# Equivalent energy and dose of a molecular ion

## Result

An ion of mass $M$, charge $q$ and translational kinetic energy $E$ contains $n$ dopant atoms of mass $m$. An ion dose $\Phi$, counted as incident ions per unit area, is equivalent to an implant of single dopant atoms with energy $E_d$, dose $\Phi_d$ and beam charge per atom $q_d$ given by

$$E_d=\frac{m}{M}\,E,\qquad \Phi_d=n\,\Phi,\qquad q_d=\frac{q}{n}. \tag{1}$$

The premises are:

1. The motion is nonrelativistic, and $M$ is the sum of the atomic masses.
2. The accelerated ions reach the wafer intact and with their charge, and the measured current is the current of these ions.
3. Each atom comes to rest independently, in a target that the other atoms leave unchanged. Its depth distribution depends smoothly on its incident velocity and does not depend on its charge state.
4. In the centre-of-mass frame of the ion, a dopant atom has a speed $u$ in an isotropically distributed direction.

For $u=0$, equation (1) follows from premises 1 and 2. With premises 3 and 4 added, the mean dopant energy and the depth profile equal those of the single-atom implant through first order in $u/v$, where $v$ is the speed of the ion.

## Problem

A silicon wafer of diameter 300 mm is to receive a uniform boron dose of 1.0 × 10¹⁵ cm⁻² at 500 eV per atom. The $^{11}\mathrm{B}^+$ beam is replaced by the decaborane ion $^{11}\mathrm{B}_{10}\mathrm{H}_{14}^+$, with a current $I$ of 0.5 mA, all of which falls on the wafer. The atomic masses are 11.009 amu for $^{11}\mathrm{B}$ and 1.008 amu for H. Both kinds of ion carry the elementary charge $e$, start from rest and fall through a voltage $V$ between source and wafer.

(a) Find the ion energy, the voltage and the energy of each hydrogen atom.

(b) Find the ion dose, the hydrogen dose, the collected charge, the implant time and the beam power. Compare with a $\mathrm{B}^+$ beam that does the implant in the same time.

(c) Find the boron energy if the source delivers $^{11}\mathrm{B}_{10}\mathrm{H}_{10}^+$ at the same voltage.

(d) Compare the space-charge-limited boron fluxes of the two beams in a model planar gap of assumed width $d$ = 10 mm that carries the whole voltage.

(e) Find the mean and the standard deviation of the boron energy for an assumed internal kinetic energy $K=\tfrac12mu^2$ of 1 eV per boron atom, and show that the depth profile has no first-order correction.

## Answers

| Quantity | $\mathrm{B}^+$ | $\mathrm{B}_{10}\mathrm{H}_{14}^+$ |
|---|---|---|
| Ion energy (keV) | 0.500 | 5.64 |
| Ion dose (cm⁻²) | 1.0 × 10¹⁵ | 1.0 × 10¹⁴ |
| Collected charge (mC) | 113 | 11.3 |
| Current for a time of 22.7 s (mA) | 5 | 0.500 |
| Beam power (W) | 2.50 | 2.82 |
| Limiting boron flux in the model gap (cm⁻² s⁻¹) | 1.15 × 10¹⁵ | 1.30 × 10¹⁷ |

The lighter ion of part (c) gives 517 eV per boron atom. The internal motion of part (e) gives a mean of 501 eV and a standard deviation of 25.8 eV.

## Solution

### (a) Energy

For $u=0$ every atom moves with the velocity of the centre of mass. Since $E=\tfrac12Mv^2$, a dopant atom has the energy

$$E_d=\tfrac12mv^2=\frac{m}{M}\,E,$$

which is the first relation of (1). Equal boron energies therefore mean equal speeds for the two beams, here $v=\sqrt{2E_d/m}$ = 93.6 km/s.

The mass of the molecular ion is

$M$ = 10 × 11.009 amu + 14 × 1.008 amu = 124.202 amu,

so that $M/m$ = 11.28. The required energy is

$E=(M/m)E_d$ = 11.28 × 500 eV = 5.64 keV.

From $E=eV$, the voltage is 5.64 kV, against 500 V for $\mathrm{B}^+$.

A hydrogen atom of mass $m_H$ has the same speed, so its energy is

$E_H=(m_H/m)E_d$ = (1.008 amu / 11.009 amu) × 500 eV = 45.8 eV.

The shares add up to $10E_d+14E_H=E$. Boron carries the fraction $nm/M$ = 88.6 % of the beam energy.

### (b) Dose, charge and time

Each ion brings $n$ dopant atoms and the charge $q$. On an area $A$, the ion dose $\Phi$ thus delivers $n\Phi A$ dopant atoms and the charge $Q=q\Phi A$. Dividing the number of atoms by $A$ gives $\Phi_d=n\Phi$, and dividing the charge by the number of atoms gives $q_d=q/n$. This completes (1).

A constant current collects $Q=It$ in a time $t$, so

$$\Phi_d=\frac{nIt}{qA},\qquad t=\frac{qA\,\Phi_d}{nI}. \tag{2}$$

With $n=10$, the ion dose is 1.0 × 10¹⁴ cm⁻². The hydrogen dose is $14\Phi$ = 1.4 × 10¹⁵ cm⁻². The wafer area is 707 cm², which gives

$Q$ = 1.602 × 10⁻¹⁹ C × 1.0 × 10¹⁴ cm⁻² × 707 cm² = 11.3 mC,

$t$ = 11.33 mC / 0.5 mA = 22.7 s.

By (2), a $\mathrm{B}^+$ beam needs ten times the charge, 113 mC, and hence a current of 5 mA to finish in the same time.

The power of the molecular beam is

$IV$ = 0.5 mA × 5.64 kV = 2.82 W,

and that of the $\mathrm{B}^+$ beam is 5 mA × 500 V = 2.50 W. Their ratio is $M/(nm)$ = 1.13. The excess is the power carried by the hydrogen.

### (c) An ion with fewer hydrogen atoms

The ion $\mathrm{B}_{10}\mathrm{H}_{10}^+$ has the mass $M'$ = 120.170 amu. At the same voltage it gains the same energy $E$, so each boron atom has

$E_d'=(M/M')E_d$ = (124.202 amu / 120.170 amu) × 500 eV = 517 eV.

This is 3.4 % above the target. Lowering the voltage to $V'=(M'/M)V$ = 5.46 kV restores 500 eV. Equation (2) contains no mass, so the boron dose per unit of collected charge is unchanged.

### (d) Space-charge limit

In the one-dimensional model, ions leave the plane $z=0$ at rest and form a steady current density $J$, with no other charges in the gap. Let $U(z)$ be the drop in potential from that plane. The ion speed is $\sqrt{2qU/M}$ and the charge density is $J$ divided by this speed. Poisson's equation in SI units becomes

$$\frac{d^2U}{dz^2}=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2qU}}.$$

The space-charge limit is defined by zero field at $z=0$. The function $U=V(z/d)^{4/3}$ meets this condition and has $U(0)=0$ and $U(d)=V$. On substitution, both sides vary as $z^{-2/3}$, and equating their coefficients gives the Child–Langmuir law,

$$J=\frac{4\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\;\frac{V^{3/2}}{d^2}. \tag{3}$$

The dopant flux is $\Gamma=J/q_d=nJ/q$. Inserting $V=Mv^2/(2q)$ gives

$$\Gamma=\frac{2\varepsilon_0\,nM\,v^3}{9\,q^2d^2}. \tag{4}$$

At equal $v$, $q$ and $d$, the molecular flux therefore exceeds the single-atom flux by the factor $nM/m$ = 113.

For the model gap, (3) gives 2.08 mA/cm² for the molecular ion at 5.64 kV and 0.184 mA/cm² for $\mathrm{B}^+$ at 500 V. Division by $e/10$ and by $e$, respectively, gives boron fluxes of 1.30 × 10¹⁷ and 1.15 × 10¹⁵ cm⁻² s⁻¹.

A constant factor of 113 separates the limiting boron fluxes of the two beams, plotted here against the energy per boron atom $E_d$ for the gap of $d$ = 10 mm. By (4), both grow as $E_d^{3/2}$, so they form parallel lines on logarithmic axes. A $\mathrm{B}^+$ beam would need 11.7 keV per atom to reach the flux that the molecular beam allows at 500 eV.

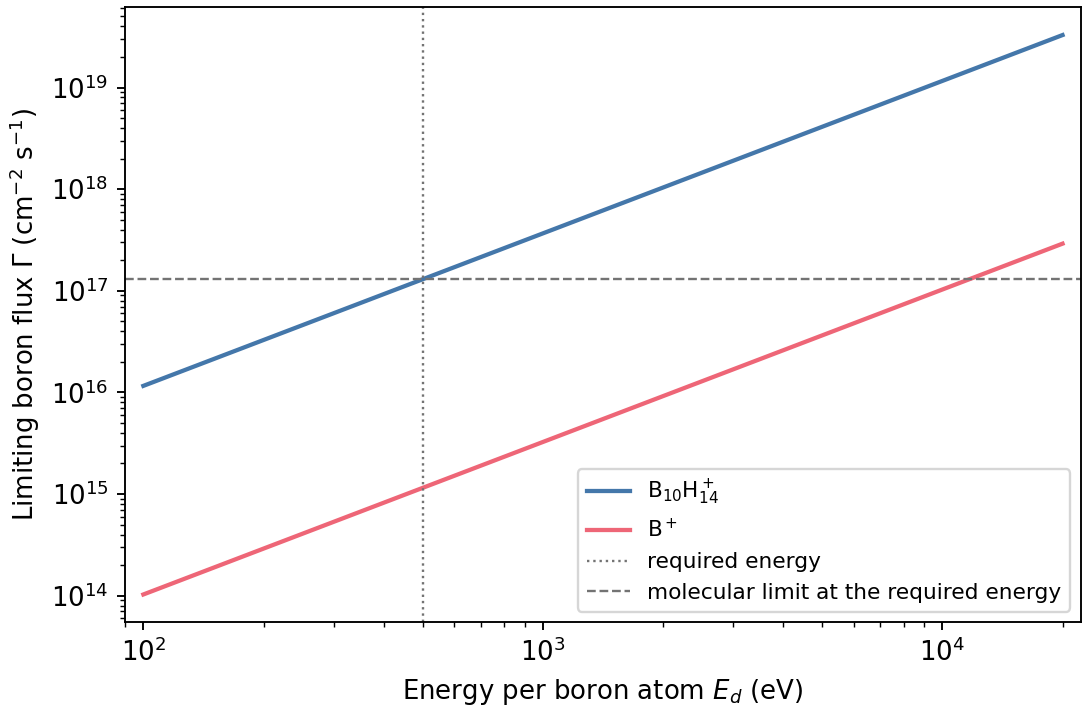

### (e) Internal motion

Let $\theta$ be the angle between the internal velocity $\mathbf u$ and the ion velocity $\mathbf v$. The energy of a boron atom in the wafer frame is

$$E_a=\tfrac12m\,|\mathbf v+\mathbf u|^2=E_d+K+2\sqrt{E_dK}\,\cos\theta.$$

By premise 4, $\cos\theta$ is uniform between $-1$ and $1$, so $\langle\cos\theta\rangle=0$ and $\langle\cos^2\theta\rangle=1/3$. The mean and the standard deviation are then

$$\langle E_a\rangle=E_d+K=E_d\left(1+\frac{u^2}{v^2}\right),\qquad \sigma=\sqrt{\tfrac43E_dK}=\frac{2}{\sqrt3}\,\frac{u}{v}\,E_d. \tag{5}$$

The spread is of first order in $u/v$, and the shift of the mean is of second order. In the model, $u/v=\sqrt{K/E_d}$ = 0.0447. The energies lie uniformly between 456 eV and 546 eV, with a mean of 501 eV and $\sigma$ = 25.8 eV.

For the profile, let $p(x;\mathbf v)$ be the probability per unit depth that a boron atom arriving with velocity $\mathbf v$ stops at depth $x$. By premise 3 the contributions of the atoms add, and the concentration is

$$C(x)=n\Phi\,\langle p(x;\mathbf v+\mathbf u)\rangle.$$

Expand $p$ in powers of $\mathbf u$. Isotropy removes the odd orders and gives $\langle u_iu_j\rangle=u^2\delta_{ij}/3$, so

$$C(x)=n\Phi\left[p(x;\mathbf v)+\frac{u^2}{6}\,\nabla_{\mathbf v}^2\,p(x;\mathbf v)+O(u^4)\right]. \tag{6}$$

The leading term is the profile of single boron atoms at energy $E_d$ and dose $n\Phi$, and there is no term linear in $u$. Under premises 1 to 4, a dose of 1.0 × 10¹⁴ cm⁻² of $\mathrm{B}_{10}\mathrm{H}_{14}^+$ at 5.64 keV thus gives, through first order in $u/v$, the boron profile of 1.0 × 10¹⁵ cm⁻² of $\mathrm{B}^+$ at 500 eV.